# Interplanar spacing and interfacial angle in a general cell

## Premises and conventions

**Lattice.** Space is Euclidean and three-dimensional. The basis vectors $\mathbf a_1,\mathbf a_2,\mathbf a_3$ are linearly independent and right-handed, and the lattice points are their combinations with integer coefficients. The cell is therefore primitive; centred cells are treated in Step 8. A lattice plane is a plane that contains three non-collinear lattice points.

**Cell parameters.** The basis vectors have lengths $a,b,c$. The angle $\alpha$ lies between $\mathbf a_2$ and $\mathbf a_3$, $\beta$ between $\mathbf a_3$ and $\mathbf a_1$, and $\gamma$ between $\mathbf a_1$ and $\mathbf a_2$. The cell volume is $V=\mathbf a_1\cdot(\mathbf a_2\times\mathbf a_3)$. A point $\mathbf r=x\mathbf a_1+y\mathbf a_2+z\mathbf a_3$ has the coordinate column $\mathsf x=(x,y,z)^T$, where $T$ denotes the transpose.

**Metric.** The metric matrix has the entries $G_{ij}=\mathbf a_i\cdot\mathbf a_j$:

$$
G=\begin{pmatrix}a^2&ab\cos\gamma&ac\cos\beta\\ ab\cos\gamma&b^2&bc\cos\alpha\\ ac\cos\beta&bc\cos\alpha&c^2\end{pmatrix}.
$$

The reciprocal basis is defined by $\mathbf a_i^*\cdot\mathbf a_j=\delta_{ij}$, without a factor $2\pi$. Its metric has the entries $G^*_{ij}=\mathbf a_i^*\cdot\mathbf a_j^*$.

**Planes.** A nonzero integer column $\mathsf h=(h,k,l)^T$ defines the family $(hkl)$ of parallel planes

$$
\mathsf h^T\mathsf x=hx+ky+lz=m,\qquad m=0,\pm1,\pm2,\dots \tag{1}
$$

A bar over an index is a minus sign. The spacing $d$ is the distance between planes with consecutive $m$. The unit normal $\hat{\mathbf n}$ points towards increasing $m$, and a crystal face is indexed so that this normal points outwards.

**Angle.** The interfacial angle $\phi$ of two families or faces is the angle between their unit normals, with $0\le\phi\le\pi$.

## Statement

Under these premises the reciprocal metric is the inverse of the direct metric, $G^*=G^{-1}$. The spacing of the family $\mathsf h$ is given by

$$
\frac1{d^2}=\mathsf h^TG^*\mathsf h, \tag{2}
$$

and the interfacial angle of two families $\mathsf h_1,\mathsf h_2$ with spacings $d_1,d_2$ by

$$
\cos\phi=d_1d_2\,\mathsf h_1^TG^*\mathsf h_2. \tag{3}
$$

If $h,k,l$ have no common factor, $d$ is the distance between neighbouring lattice planes. If two faces of a convex crystal meet in an edge, the interior angle at that edge is $\pi-\phi$.

**General (triclinic) cell.** In terms of the six cell parameters,

$$
G^*=\frac1D\begin{pmatrix}
\dfrac{\sin^2\alpha}{a^2}&\dfrac{\cos\alpha\cos\beta-\cos\gamma}{ab}&\dfrac{\cos\alpha\cos\gamma-\cos\beta}{ac}\\[2ex]
\dfrac{\cos\alpha\cos\beta-\cos\gamma}{ab}&\dfrac{\sin^2\beta}{b^2}&\dfrac{\cos\beta\cos\gamma-\cos\alpha}{bc}\\[2ex]
\dfrac{\cos\alpha\cos\gamma-\cos\beta}{ac}&\dfrac{\cos\beta\cos\gamma-\cos\alpha}{bc}&\dfrac{\sin^2\gamma}{c^2}
\end{pmatrix}, \tag{4}
$$

where

$$
D=1-\cos^2\alpha-\cos^2\beta-\cos^2\gamma+2\cos\alpha\cos\beta\cos\gamma=\left(\frac{V}{abc}\right)^2. \tag{5}
$$

**Monoclinic cell with unique axis $b$.** For $\alpha=\gamma=\pi/2$,

$$
\frac1{d^2}=\frac1{\sin^2\beta}\left(\frac{h^2}{a^2}+\frac{l^2}{c^2}-\frac{2hl\cos\beta}{ac}\right)+\frac{k^2}{b^2}, \tag{6}
$$

$$
\cos\phi=d_1d_2\left[\frac1{\sin^2\beta}\left(\frac{h_1h_2}{a^2}+\frac{l_1l_2}{c^2}-\frac{(h_1l_2+l_1h_2)\cos\beta}{ac}\right)+\frac{k_1k_2}{b^2}\right]. \tag{7}
$$

**Rhombohedral cell.** For $a=b=c$ and $\alpha=\beta=\gamma$, with $0<\alpha<2\pi/3$,

$$
\frac1{d^2}=\frac{(1+\cos\alpha)(h^2+k^2+l^2)-2\cos\alpha\,(hk+kl+lh)}{a^2(1-\cos\alpha)(1+2\cos\alpha)}. \tag{8}
$$

## Proof

### Step 1. The direct metric is invertible

Choose a right-handed Cartesian frame, and let $A$ be the matrix whose columns are the components of $\mathbf a_1,\mathbf a_2,\mathbf a_3$. Then $\mathbf r=A\mathsf x$ and $\det A=V>0$. The entry $ij$ of $A^TA$ is the scalar product of columns $i$ and $j$, so that

$$
G=A^TA,\qquad \det G=(\det A)^2=V^2. \tag{9}
$$

The determinant is positive, and hence $G^{-1}$ exists. A rotation of the Cartesian frame replaces $A$ by $OA$ with $O^TO$ equal to the unit matrix. It leaves $A^TA$ unchanged, so a result expressed through $G$ does not depend on the frame chosen.

### Step 2. The reciprocal metric is its inverse

Let $B$ be the matrix whose columns are the Cartesian components of $\mathbf a_1^*,\mathbf a_2^*,\mathbf a_3^*$. The nine conditions $\mathbf a_i^*\cdot\mathbf a_j=\delta_{ij}$ say that $B^TA$ is the unit matrix. Since $A$ is invertible, they have the unique solution $B^T=A^{-1}$. The reciprocal metric is then

$$
G^*=B^TB=A^{-1}(A^{-1})^T=(A^TA)^{-1}=G^{-1}.
$$

To each index column assign the reciprocal lattice vector

$$
\mathbf g=h\mathbf a_1^*+k\mathbf a_2^*+l\mathbf a_3^*=B\mathsf h.
$$

This vector is nonzero, because $B$ is invertible and $\mathsf h$ is nonzero. Its scalar product with a position vector contains no cell parameter:

$$
\mathbf g\cdot\mathbf r=\mathsf h^TB^TA\,\mathsf x=\mathsf h^T\mathsf x. \tag{10}
$$

The scalar product of two reciprocal lattice vectors is

$$
\mathbf g_1\cdot\mathbf g_2=\mathsf h_1^TB^TB\,\mathsf h_2=\mathsf h_1^TG^*\mathsf h_2. \tag{11}
$$

### Step 3. The spacing

By (10), plane $m$ of the family (1) is the set of points with $\mathbf g\cdot\mathbf r=m$. The difference of two points on the same plane has zero scalar product with $\mathbf g$, so $\mathbf g$ is normal to the planes. A displacement along $\mathbf g$ increases $\mathbf g\cdot\mathbf r$, which fixes the sign: $\hat{\mathbf n}=\mathbf g/|\mathbf g|$.

Now take $\mathbf r$ on plane $m$ and $\mathbf r'$ on plane $m+1$. Subtracting the two plane equations and applying the Cauchy–Schwarz inequality gives

$$
1=\mathbf g\cdot(\mathbf r'-\mathbf r)\le|\mathbf g|\,|\mathbf r'-\mathbf r|.
$$

No two such points are closer than $1/|\mathbf g|$. The point $\mathbf r'=\mathbf r+\mathbf g/|\mathbf g|^2$ lies on plane $m+1$ and attains this bound. Therefore

$$
d=\frac1{|\mathbf g|},\qquad \hat{\mathbf n}=d\,\mathbf g, \tag{12}
$$

whatever the value of $m$. Equation (11) with $\mathsf h_1=\mathsf h_2=\mathsf h$ gives $|\mathbf g|^2=\mathsf h^TG^*\mathsf h$, and (2) follows.

### Step 4. For indices without a common factor, the planes of the family are lattice planes

A lattice point has an integer coordinate column $\mathsf u$. The number $\mathsf h^T\mathsf u$ is then an integer, so every lattice point lies on a plane of the family and none lies between two of them.

Conversely, let $h,k,l$ have no common factor. By Bézout's identity there is an integer column $\mathsf u_0$ with $\mathsf h^T\mathsf u_0=1$, and the lattice point $m\mathsf u_0$ lies on plane $m$. The integer columns

$$
(0,l,-k)^T,\qquad(-l,0,h)^T,\qquad(k,-h,0)^T
$$

each satisfy $\mathsf h^T\mathsf u=0$. Two of them are linearly independent: the last two if $h\ne0$, the first and last if $k\ne0$, and the first two if $l\ne0$. Adding each of these two to $m\mathsf u_0$ gives two further lattice points on plane $m$, and the three points are not collinear. Every plane of the family is thus a lattice plane, and $d$ is the distance between neighbouring ones.

If the indices have the greatest common divisor $p>1$, write $\mathsf h=p\,\mathsf h_0$. Then $\mathbf g=p\,\mathbf g_0$, and (12) gives $d=d_0/p$ with the same normal. The lattice points lie on the planes whose $m$ is a multiple of $p$, so neighbouring lattice planes are $pd$ apart.

### Step 5. The angle

The cosine of the angle between two unit vectors is their scalar product. From (12) and (11),

$$
\cos\phi=\hat{\mathbf n}_1\cdot\hat{\mathbf n}_2=d_1d_2\,\mathbf g_1\cdot\mathbf g_2=d_1d_2\,\mathsf h_1^TG^*\mathsf h_2,
$$

which is (3). The cosine is monotonic between $0$ and $\pi$, so this equation determines $\phi$. Multiplying an index column by a positive integer leaves its normal, and hence $\phi$, unchanged. Reversing the sign of one column replaces $\phi$ by $\pi-\phi$.

For the interior angle, let two faces of a convex crystal meet in an edge, so that $0<\phi<\pi$, and measure $\mathbf r$ from a point inside that edge. Near this point the crystal occupies the wedge $\hat{\mathbf n}_1\cdot\mathbf r\le0$, $\hat{\mathbf n}_2\cdot\mathbf r\le0$. Define

$$
\mathbf w_1=\frac{\hat{\mathbf n}_1\cos\phi-\hat{\mathbf n}_2}{\sin\phi},\qquad
\mathbf w_2=\frac{\hat{\mathbf n}_2\cos\phi-\hat{\mathbf n}_1}{\sin\phi}.
$$

Both have unit length, since each numerator has the squared length $1-\cos^2\phi$. Both are perpendicular to the edge, being combinations of the two normals. Further, $\mathbf w_1\cdot\hat{\mathbf n}_1=0$ and $\mathbf w_1\cdot\hat{\mathbf n}_2=-\sin\phi<0$, so $\mathbf w_1$ points from the edge into face 1. In the same way $\mathbf w_2$ points into face 2. The interior angle $\theta$ is the angle between them:

$$
\cos\theta=\mathbf w_1\cdot\mathbf w_2=\frac{\cos^3\phi-\cos\phi}{\sin^2\phi}=-\cos\phi,\qquad\theta=\pi-\phi.
$$

### Step 6. The inverse in terms of the cell parameters

Separate lengths from angles by writing $G=LCL$, with

$$
L=\begin{pmatrix}a&0&0\\0&b&0\\0&0&c\end{pmatrix},\qquad
C=\begin{pmatrix}1&\cos\gamma&\cos\beta\\ \cos\gamma&1&\cos\alpha\\ \cos\beta&\cos\alpha&1\end{pmatrix}.
$$

The cofactors $K_{ij}$ of the symmetric matrix $C$ form a symmetric matrix $K$, with

$$
\begin{aligned}
K_{11}&=\sin^2\alpha,&\quad K_{23}&=\cos\beta\cos\gamma-\cos\alpha,\\
K_{22}&=\sin^2\beta,&\quad K_{13}&=\cos\alpha\cos\gamma-\cos\beta,\\
K_{33}&=\sin^2\gamma,&\quad K_{12}&=\cos\alpha\cos\beta-\cos\gamma.
\end{aligned}
$$

Expansion along the first row gives $\det C=K_{11}+K_{12}\cos\gamma+K_{13}\cos\beta$, which multiplies out to the expression $D$ in (5). Since $\det G=(abc)^2\det C$, equation (9) gives $V^2=(abc)^2D$. This completes (5) and shows that independent basis vectors have $D>0$.

By Cramer's rule $C^{-1}=K/D$, and so $G^*=L^{-1}KL^{-1}/D$. The two diagonal factors divide the entry $K_{ij}$ by the lengths of $\mathbf a_i$ and $\mathbf a_j$, which gives (4).

### Step 7. Monoclinic and rhombohedral cells

With $\alpha=\gamma=\pi/2$, equation (5) becomes $D=\sin^2\beta$, so $V=abc\sin\beta$. The entries $G^*_{12}$ and $G^*_{23}$ vanish, and the others are

$$
G^*_{11}=\frac1{a^2\sin^2\beta},\quad
G^*_{22}=\frac1{b^2},\quad
G^*_{33}=\frac1{c^2\sin^2\beta},\quad
G^*_{13}=-\frac{\cos\beta}{ac\sin^2\beta}. \tag{13}
$$

The scalar product (11) reduces to

$$
\mathsf h_1^TG^*\mathsf h_2=h_1h_2G^*_{11}+k_1k_2G^*_{22}+l_1l_2G^*_{33}+(h_1l_2+l_1h_2)G^*_{13}. \tag{14}
$$

Inserting (13) and (14) in (3) gives (7), and setting $\mathsf h_1=\mathsf h_2$ in (14) gives (6) through (2).

In particular $d_{100}=a\sin\beta$, $d_{010}=b$ and $d_{001}=c\sin\beta$. For the pair $(100)$ and $(001)$, equation (7) gives $\cos\phi=-\cos\beta$, that is $\phi=\pi-\beta$. Reversing the sign of $h$ changes the mixed term of (6) and leaves the squares as they are, so

$$
\frac1{d_{hkl}^2}-\frac1{d_{\bar hkl}^2}=4hl\,G^*_{13}=-\frac{4hl\cos\beta}{ac\sin^2\beta}. \tag{15}
$$

For obtuse $\beta$ and $hl>0$ the right side is positive, and $(\bar hkl)$ has the larger spacing.

For the rhombohedral cell, (5) factorises as

$$
D=1-3\cos^2\alpha+2\cos^3\alpha=(1-\cos\alpha)^2(1+2\cos\alpha),
$$

which is positive for $0<\alpha<2\pi/3$. Each diagonal cofactor equals $(1-\cos\alpha)(1+\cos\alpha)$, and each off-diagonal one equals $-(1-\cos\alpha)\cos\alpha$. Cancelling the common factor $1-\cos\alpha$ in (4) and inserting the result in (2) gives (8). For the faces $(100)$ and $(010)$ of the rhombohedron, (3) gives

$$
\cos\phi=\frac{G^*_{12}}{G^*_{11}}=-\frac{\cos\alpha}{1+\cos\alpha}.
$$

### Step 8. Change of cell and centred cells

Let a second basis be $\mathbf a_j'=\sum_i\mathbf a_iP_{ij}$, with $\det P>0$. Then $A'=AP$, so that $G'=P^TGP$ and $\mathsf x'=P^{-1}\mathsf x$. The planes (1) keep their labels $m$ when the indices become $\mathsf h'=P^T\mathsf h$, because then $\mathsf h'^T\mathsf x'=\mathsf h^T\mathsf x$. It follows that

$$
\mathsf h_1'^T(G')^{-1}\mathsf h_2'=\mathsf h_1^TP\,P^{-1}G^{-1}(P^T)^{-1}P^T\mathsf h_2=\mathsf h_1^TG^{-1}\mathsf h_2.
$$

A given family therefore has the same $d$, and a given pair the same $\phi$, in both cells.

Steps 1 to 3 and 5 to 7 make no use of the cell being primitive, so (2) and (3) hold for the planes (1) in a centred cell as well. Step 4 changes, because the lattice now has further points $\mathsf u+\mathsf t$, where $\mathsf t$ is a fractional centring column. At these points $\mathsf h^T\mathsf x$ equals an integer plus $\mathsf h^T\mathsf t$.

For C-centring, $\mathsf t=(\tfrac12,\tfrac12,0)^T$ and $\mathsf h^T\mathsf t=(h+k)/2$. Take indices without a common factor. If $h+k$ is even, the added points fall on the planes (1), and the lattice planes are $d$ apart. If $h+k$ is odd, they fall midway between those planes, and the lattice planes are $d/2$ apart.

## Numerical illustration: a grain of a monoclinic gate oxide

The model is one grain of a gate oxide film with a primitive monoclinic cell and unique axis $b$. Its assumed parameters are $a$ = 0.51 nm, $b$ = 0.52 nm, $c$ = 0.53 nm and $\beta$ = 100°, and all values below belong to this model. The grain is taken to have its $(\bar111)$ planes parallel to the film. The angle of any family to $(\bar111)$ is then the angle between its normal and the film normal.

The cell volume is $V$ = 0.1384 nm³. Equation (13) gives

- $G^*_{11}$ = 3.964 nm⁻²,
- $G^*_{22}$ = 3.698 nm⁻²,
- $G^*_{33}$ = 3.671 nm⁻²,
- $G^*_{13}$ = 0.662 nm⁻².

For $\mathsf h_1=(-1,1,1)^T$ and $\mathsf h_2=(1,1,1)^T$, equation (14) yields

$$
\begin{aligned}
1/d_1^2&=G^*_{11}+G^*_{22}+G^*_{33}-2G^*_{13},\\
1/d_2^2&=G^*_{11}+G^*_{22}+G^*_{33}+2G^*_{13},\\
\mathsf h_1^TG^*\mathsf h_2&=-G^*_{11}+G^*_{22}+G^*_{33}.
\end{aligned}
$$

The spacings are $d_1$ = 0.3161 nm and $d_2$ = 0.2811 nm. The first is the larger, as (15) requires for obtuse $\beta$. The scalar product is 3.405 nm⁻², so (3) gives $\cos\phi$ = 0.3025 and $\phi$ = 72.39°. Two facets with these indices meet at an interior angle of 107.61°.

The spacings of $(\bar111)$ and $(111)$ cross at $\beta=\pi/2$, where $G^*_{13}$ vanishes, and so do those of $(\bar101)$ and $(101)$. The curves show (6) as a function of $\beta$ at fixed $a$ = 0.51 nm, $b$ = 0.52 nm and $c$ = 0.53 nm, with the grain's value of 100° marked. In each pair the family with the barred index has the larger spacing for obtuse $\beta$ and the smaller for acute $\beta$, in agreement with (15).

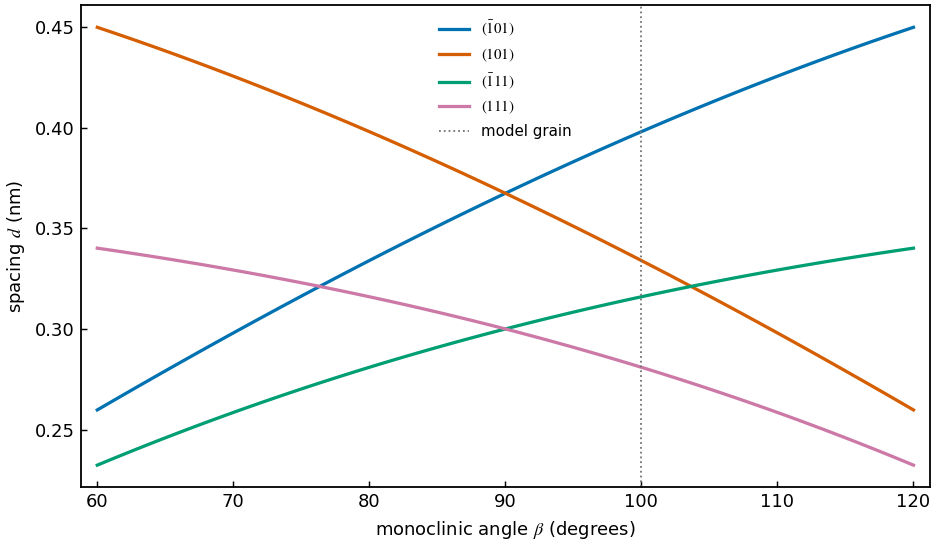

The same formulas give the following values for the grain.

| Family | $1/d^2$ (nm⁻²) | $d$ (nm) | $\phi$ to $(\bar111)$ (degrees) |
|---|---|---|---|
| $(100)$ | 3.964 | 0.5023 | 121.61 |
| $(010)$ | 3.698 | 0.5200 | 52.56 |
| $(001)$ | 3.671 | 0.5219 | 60.24 |
| $(\bar101)$ | 6.310 | 0.3981 | 37.44 |
| $(101)$ | 8.960 | 0.3341 | 91.78 |
| $(\bar111)$ | 10.008 | 0.3161 | 0 |
| $(111)$ | 12.658 | 0.2811 | 72.39 |

The values for $(\bar111)$ and $(111)$ also follow from a construction in direct space. Take the Cartesian components $\mathbf a_1=(a,0,0)$, $\mathbf a_2=(0,b,0)$ and $\mathbf a_3=(c\cos\beta,0,c\sin\beta)$. The triangle with corners $-\mathbf a_1,\mathbf a_2,\mathbf a_3$ lies in the plane $m=1$ of $(\bar111)$, and the triangle with corners $\mathbf a_1,\mathbf a_2,\mathbf a_3$ lies in the plane $m=1$ of $(111)$. Their areas $S$, each half the length of the cross product of two sides, are 0.2190 nm² and 0.2462 nm².

Each triangle forms with the origin a tetrahedron of volume $V/6$ and height $d$. Hence $Sd/3=V/6$, and the heights $V/(2S)$ are 0.3161 nm and 0.2811 nm, equal to $d_1$ and $d_2$.

The two triangles are faces of the tetrahedron with corners $\pm\mathbf a_1,\mathbf a_2,\mathbf a_3$ and share the edge $\mathbf a_3-\mathbf a_2$. Removing the component along this edge from $-\mathbf a_1-\mathbf a_2$ and from $\mathbf a_1-\mathbf a_2$ leaves one vector in each face, perpendicular to the edge. The angle between these two vectors is 107.61°, equal to the interior angle $\pi-\phi$ obtained from (3).